Inferring loop gain from node-voltage noise in a read-biased SRAM cell

**Problem.** A six-transistor cell is held in its read state. The word line is high and both bit lines are fixed at the supply voltage. The access transistor feeds current into the low node, node 1, and shifts the operating point. Let v₁ and v₂ be the small deviations of the two storage nodes from this stable point. A noise simulation gives 10000 independent pairs (v₁, v₂), with these averages:

⟨v₁²⟩ = 148.2 mV²
⟨v₂²⟩ = 70.1 mV²
⟨v₁v₂⟩ = −86.1 mV²

The data are made for this exercise and rounded to the last digit shown. The temperature is 300 K, and each node has an assumed capacitance C = 0.2 fF. Find the inverter gain magnitudes A₁ and A₂, the noise factor γ, and the margin 1 − A₁A₂, with their errors.

**Model.** Both nodes have the same C and the same total conductance g, which includes the access transistor. The gains are those at the shifted operating point:

C dv₁/dt = −g v₁ − g A₁v₂ + i₁
C dv₂/dt = −g v₂ − g A₂v₁ + i₂

The currents i₁ and i₂ are independent Gaussian white noises of zero mean, with ⟨iⱼ(t)iⱼ(t′)⟩ = 2gCs δ(t − t′). Setting A₁ = A₂ = 0 while keeping g, C and the noise gives each node the variance s = γkT/C.

With L = A₁A₂, the two decay rates are (g/C)(1 ± √L), so the state is stable for L < 1.

**Forward relation.** Write a = ⟨v₁²⟩, b = ⟨v₂²⟩ and c = −⟨v₁v₂⟩. In the stationary state the time derivatives of these averages vanish, which gives

a − A₁c = s
b − A₂c = s
2c = A₂a + A₁b

Inserting a and b from the first two lines into the third gives

c = s(A₁ + A₂)/[2(1 − L)]
a = s{1 + A₁(A₁ + A₂)/[2(1 − L)]}

At fixed s and positive gains, the variance of v₁ diverges as L rises to 1. The conductance g has cancelled, so equal-time averages do not determine it.

**Inversion.** The first two stationary equations give A₁ = (a − s)/c and A₂ = (b − s)/c. Putting these into the third gives 2c² = 2ab − s(a + b), hence

s = 2(ab − c²)/(a + b)

The solution is unique for c ≠ 0. It also satisfies

1 − L = s[(a − b)² + 4c²]/[2c²(a + b)]

This is positive whenever ab > c². An inferred L below 1 is therefore built into the inversion and is no separate test of the model.

**Errors in the data.** A linear system driven by Gaussian noise has Gaussian voltages. Let α, β and κ be the relative errors of a, b and c, and let r = c²/(ab). For N independent pairs measured from the known operating point, Isserlis' theorem gives

N⟨α²⟩ = N⟨β²⟩ = N⟨ακ⟩ = N⟨βκ⟩ = 2
N⟨αβ⟩ = 2r
N⟨κ²⟩ = 1 + 1/r

For an inferred quantity q, define Qₐ = a ∂q/∂a, and Q_b and Q_c likewise. To first order δq = Qₐα + Q_bβ + Q_cκ. Squaring and averaging gives

σ_q² = [2(Qₐ + Q_b + Q_c)² + (1 − r)(Q_c²/r − 4QₐQ_b)]/N

The first bracket is the effect of a common scale error. It equals s for q = s. It vanishes for A₁, A₂ and L, which depend on ratios of the data.

The derivatives follow from

δs = [(2b − s)δa + (2a − s)δb − 4c δc]/(a + b)
δA₁ = (δa − δs − A₁δc)/c
δA₂ = (δb − δs − A₂δc)/c
δL = A₂δA₁ + A₁δA₂

**Result.** Each error is one standard deviation, evaluated at the data. The error of γ takes C and T as fixed.

s = 27.3 ± 0.4 mV²
γ = sC/(kT) = 1.316 ± 0.017
A₁ = 1.405 ± 0.010
A₂ = 0.498 ± 0.005
L = 0.699 ± 0.0054
1 − L = 0.301 ± 0.0054

Compared with A₁ = A₂ = 0 at the same g, C and noise, the cross-coupling multiplies the variance of node 1 by a/s = 5.44. Inverter 1 has a gain magnitude above 1, yet the state is stable because the product of the two gains is below 1.

The forward relation gives the growth of the noise with loop gain, plotted here as a/s, b/s and c/s against L, with the ratio A₁/A₂ held at its inferred value of 2.82. All three curves steepen as L approaches 1, and node 1 has the larger variance at every L above 0. The vertical line marks the inferred L = 0.699.

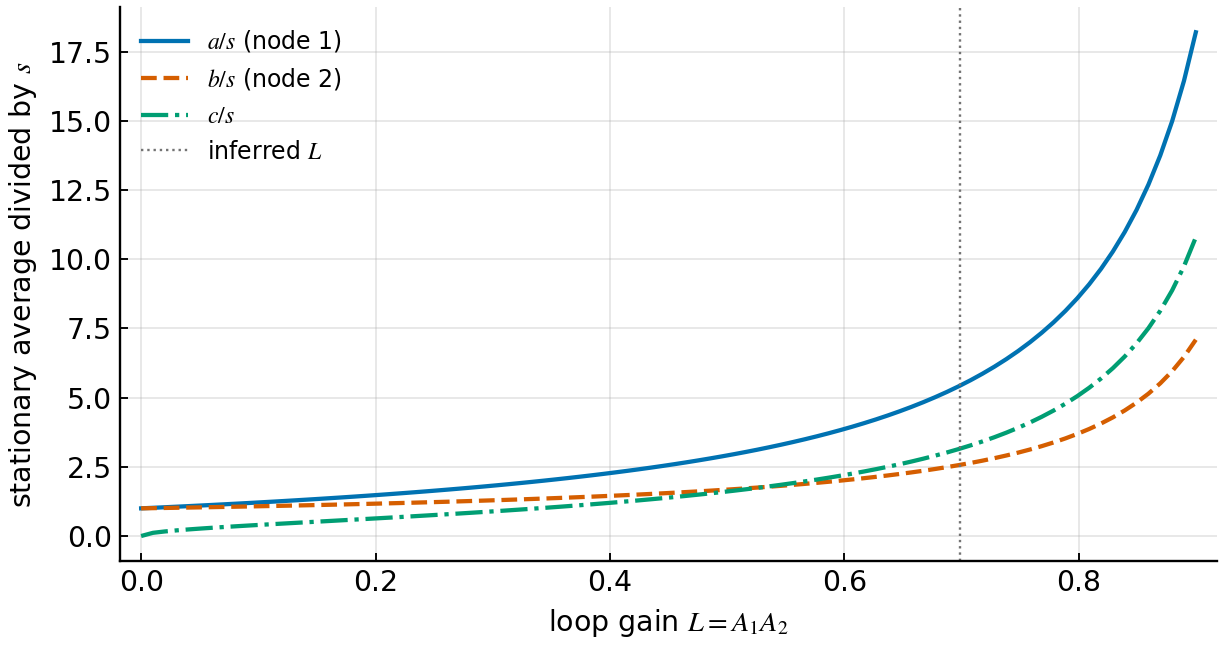

Treating the errors of A₁ and A₂ as independent would give L an error of 0.0088. The correct value is smaller, so the two gain errors are negatively correlated.

Rounding shifts each average by at most 0.05 mV². To first order this changes L by at most hₘ(|∂L/∂a| + |∂L/∂b| + |∂L/∂c|) = 0.0018, where hₘ is that largest shift. This bound is below the sampling error of L.